\textbf{Question.} Methane fills the space outside a square array of parallel glass rods. I record a proton spin echo in a constant gradient perpendicular to the rods. For flat walls I expect a signal $E\propto (\ell_G/L)\exp[-\tfrac12 a_1D^{1/3}(\gamma G)^{2/3}t]$, with $L$ the wall separation. Which scaling holds outside round rods, and where are the crossovers?

\textbf{Answer.} The wall exponent survives, but the curvature of the rods changes the prefactor and adds a second decay rate.

\textbf{Conventions and groups}

The magnetisation obeys $\partial_t m=-\mathcal B m$ with $\mathcal B=-D\nabla^2+i\gamma Gx$. An ideal pulse at $t/2$ refocuses the phase, and the echo forms at $t$. The walls reflect without relaxation, $G$ is uniform, and $E$ is divided by the echo at $G=0$. Let $R$ be the rod radius, $p$ the pitch and $A=p^2-\pi R^2$ the gas area per rod. The quantities $D,\gamma G,t,R,A$ contain two dimensions, length and time, which leaves three groups:
\begin{equation}
T=\frac{t}{t_G},\quad \varepsilon=\frac{\ell_G}{R},\quad \eta=\frac{\pi R^2}{A},\qquad
\ell_G=\left(\frac{D}{\gamma G}\right)^{1/3},\quad t_G=\frac{\ell_G^2}{D}.
\end{equation}

Since $\mathcal B$ is symmetric without complex conjugation, the second half of the sequence projects onto the conjugate of the first:
\begin{equation}
E=\frac1A\int |m(\mathbf r,t/2)|^2\,dA .
\end{equation}
Phases due to the position of a wall therefore cancel.

\textbf{Short times: $T\ll1$, $\sqrt{Dt}\ll R,\,p-2R$}

In free gas the phase is Gaussian and $E=e^{-T^3/12}$. Near a wall, a molecule starting at depth $s$ with free displacement $Z<-s$ is reflected, which changes its squared displacement by $4s(s+Z)$. Averaging over $Z$ during a time $\Delta$ and integrating over $s$ gives $-8(D\Delta)^{3/2}/(3\sqrt\pi)$ per unit wall area. On a rod the component along $x$ carries the weight $\cos^2\theta$, whose integral over the circumference is $\pi R$. Inserting this into the phase variance of the echo gives
\begin{equation}
1-E\simeq\frac{T^3}{12}\left[1-\frac{16(4-\sqrt2)}{35\sqrt\pi}\,\eta\,\varepsilon\sqrt T\right].
\end{equation}

\textbf{Strong gradient, long times: the wall mode}

Take $T\gg1$ and $\varepsilon\ll1$, with $p-2R\gg\ell_G$. At a flat wall put $\xi=s/\ell_G$. The function $v=\mathrm{Ai}(e^{i\pi/6}\xi-a_1)$ satisfies
\begin{equation}
-v''+i\xi v=a_1e^{i\pi/3}v,\qquad v'(0)=0,
\end{equation}
where $-a_1$ is the first zero of $\mathrm{Ai}'$ and $a_1=$ 1.0188. The decay rate of $m$ is thus $a_1/(2t_G)$. Projecting the uniform initial state on $v$ gives the echo per unit wall area, $C\ell_Ge^{-a_1T/2}$, with
\begin{equation}
C=\left|\frac{\int_0^\infty v\,d\xi}{\int_0^\infty v^2\,d\xi}\right|^2\int_0^\infty|v|^2d\xi .
\end{equation}
Its value is 2.944. Two flat walls a distance $L\gg\ell_G$ apart give $E=2C(\ell_G/L)e^{-a_1T/2}$, the law in the question. If $-a_2$ is the second zero of $\mathrm{Ai}'$, the next mode enters through a cross term of relative order $e^{-(a_2-a_1)T/4}$.

\textbf{What the curvature does}

Near the point of a rod where the normal is parallel to the gradient, let $y$ be the arc length. Then $x\simeq R+s-y^2/(2R)$, and the motion along the surface has the operator
\begin{equation}
D(-\partial_y^2+ky^2),\qquad k=-\frac{i}{2R\ell_G^3}.
\end{equation}
Starting from 1, its solution after half the echo time is
\begin{equation}
u=\frac{1}{\sqrt{\cosh z}}\exp\left(-\tfrac12\sqrt k\,y^2\tanh z\right),\qquad
z=\sqrt k\,Dt=e^{-i\pi/4}\sqrt{\varepsilon/2}\;T.
\end{equation}
Integrating $|u|^2$ yields the effective length of wall that still contributes:
\begin{equation}
\Lambda=\frac{2\sqrt\pi\,(R\ell_G^3)^{1/4}}{\sqrt{\sinh\sigma-\sin\sigma}},\qquad \sigma=\sqrt\varepsilon\,T.
\end{equation}
Each rod has two such points, and their echoes add:
\begin{equation}
E\simeq\frac{2C\,\ell_G\Lambda}{A}\,e^{-a_1T/2}.
\end{equation}
The two limits of $\Lambda$, with their leading corrections, are
\begin{align}
\sigma\ll1:&\quad \Lambda\simeq\sqrt{12\pi}\,R\,T^{-3/2}\left(1-\frac{\sigma^4}{1680}\right),\\
\sigma\gg1:&\quad \Lambda\simeq2\sqrt{2\pi}\,(R\ell_G^3)^{1/4}e^{-\sigma/2}\left(1+e^{-\sigma}\sin\sigma\right).
\end{align}
In the first, spins dephase by free diffusion in the tangential gradient $Gy/R$. In the second, the mode is localised along the surface as well, and the prefactor of $E$ scales as $\ell_G^{7/4}R^{1/4}/A$ instead of $\ell_G/L$.

The parameter $\sigma=\sqrt\varepsilon\,T$ is varied in the plot, which shows the leading form of each limit divided by the full $\Lambda$; in these units the curves hold for any $R$ and $\ell_G$. The form for small $\sigma$ stays close to 1 at first and then rises, while the form for large $\sigma$ starts too low and settles at 1. At $\sigma=3$ the first is 4.8% too large and the second 0.83% too small.

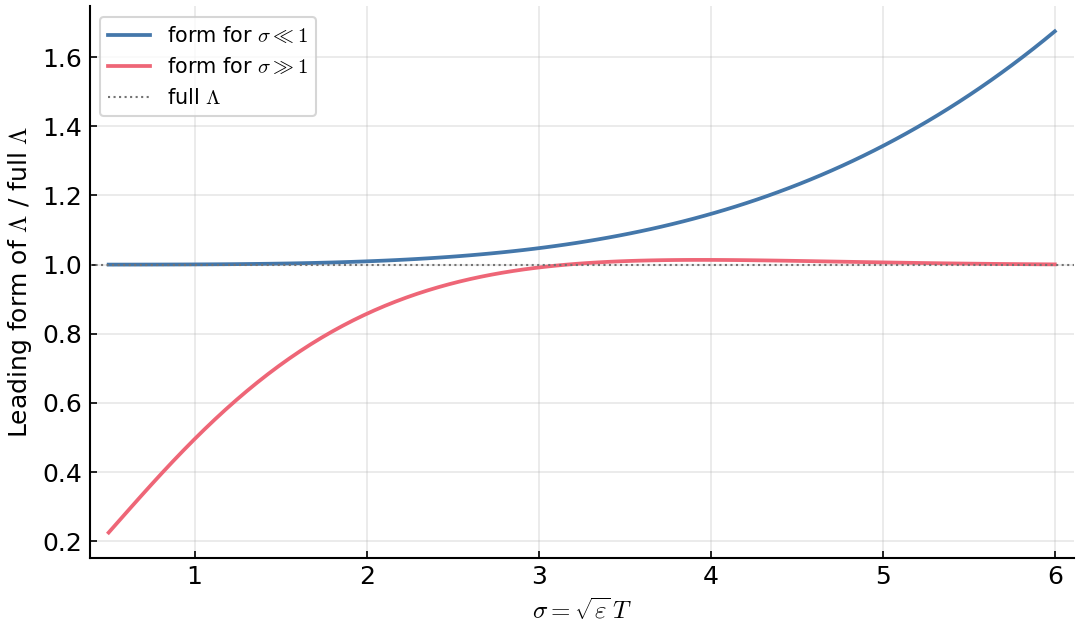

The Laplacian in polar coordinates also contains $-(D/R)\partial_s$. Its first-order shift of the eigenvalue, in units of $1/t_G$, is $\varepsilon v(0)^2/(2\int_0^\infty v^2d\xi)=\varepsilon e^{i\pi/6}/(2a_1)$. The long-time decay rate is therefore
\begin{equation}
\mathrm{Re}\,\lambda_1=\frac{1}{2t_G}\left[a_1+\sqrt\varepsilon+\frac{\sqrt3}{2a_1}\,\varepsilon+O(\varepsilon^{3/2})\right].
\end{equation}
The remainder follows from $y^2\sim R^{1/2}\ell_G^{3/2}$ in the next terms of the expansion.

\textbf{Weak gradient: $\ell_G\gg p$}

Take dilute rods of area fraction $\phi=\pi R^2/p^2$ and $t\gg p^2/D$. A mean concentration gradient $g$ produces $c=g(r+R^2/r)\cos\theta$ around a rod. The surface integral of $c\cos\theta$ is $2\pi R^2g$, so the mean flux falls by the factor $1-2\phi$. Dividing by the gas fraction $1-\phi$ gives, to first order,
\begin{equation}
D_\infty=D(1-\phi),\qquad E\simeq\exp\left[-(1-\phi)T^3/12\right].
\end{equation}

\textbf{Crossovers}

\begin{itemize}
\item Free to wall-localised: the exponents $T^3/12$ and $a_1T/2$ are equal at $T_1=\sqrt{6a_1}=$ 2.47.
\item Free to localised motion along the surface: the ratio of the leading small-$\sigma$ to large-$\sigma$ form is $\sqrt{3/2}\,\sigma^{-3/2}e^{\sigma/2}$. It is smallest at $\sigma=3$, where it equals 1.06. The forms approach each other there without crossing, so I place the crossover at $T_2=3\,\varepsilon^{-1/2}$.
\item Weak to strong gradient: $\ell_G=R$ at $G_R=D/(\gamma R^3)$.
\end{itemize}

\textbf{Numbers for a model of the methane cell}

I assume $D=$ 2 × 10⁻⁵ m$^2$/s and $\gamma=$ 2.7 × 10⁸ rad/(s\,T), so the results belong to this model gas. The chosen conditions are $G=$ 0.1 T/m, $t=$ 2.5 ms, $R=$ 2 mm and $p=$ 5 mm.

\begin{itemize}
\item Scales: $\ell_G=$ 0.0905 mm, $t_G=$ 0.409 ms and $G_R=$ 9.26 × 10⁻⁶ T/m.
\item Groups: $T=$ 6.11, $\varepsilon=$ 0.0452 and $\eta=$ 1.01.
\item Crossover: $T_2=$ 14.1. Thus $T_1<T<T_2$: the spins are localised against the wall, but not yet along it.
\item Contributing wall length: $\Lambda=$ 0.812 mm at each of the two points.
\item Echo: $E=$ 0.00155, against 5.69 × 10⁻⁹ for free gas. The order-$\varepsilon$ term in the decay rate would multiply the wall signal by 0.889.
\end{itemize}

For these conditions, use the formula for $E$ with the full $\Lambda$. The exponent $a_1T/2$ is the one you expected, while the factor $\ell_G/L$ becomes $2\ell_G\Lambda/A$, apart from the constant $C$.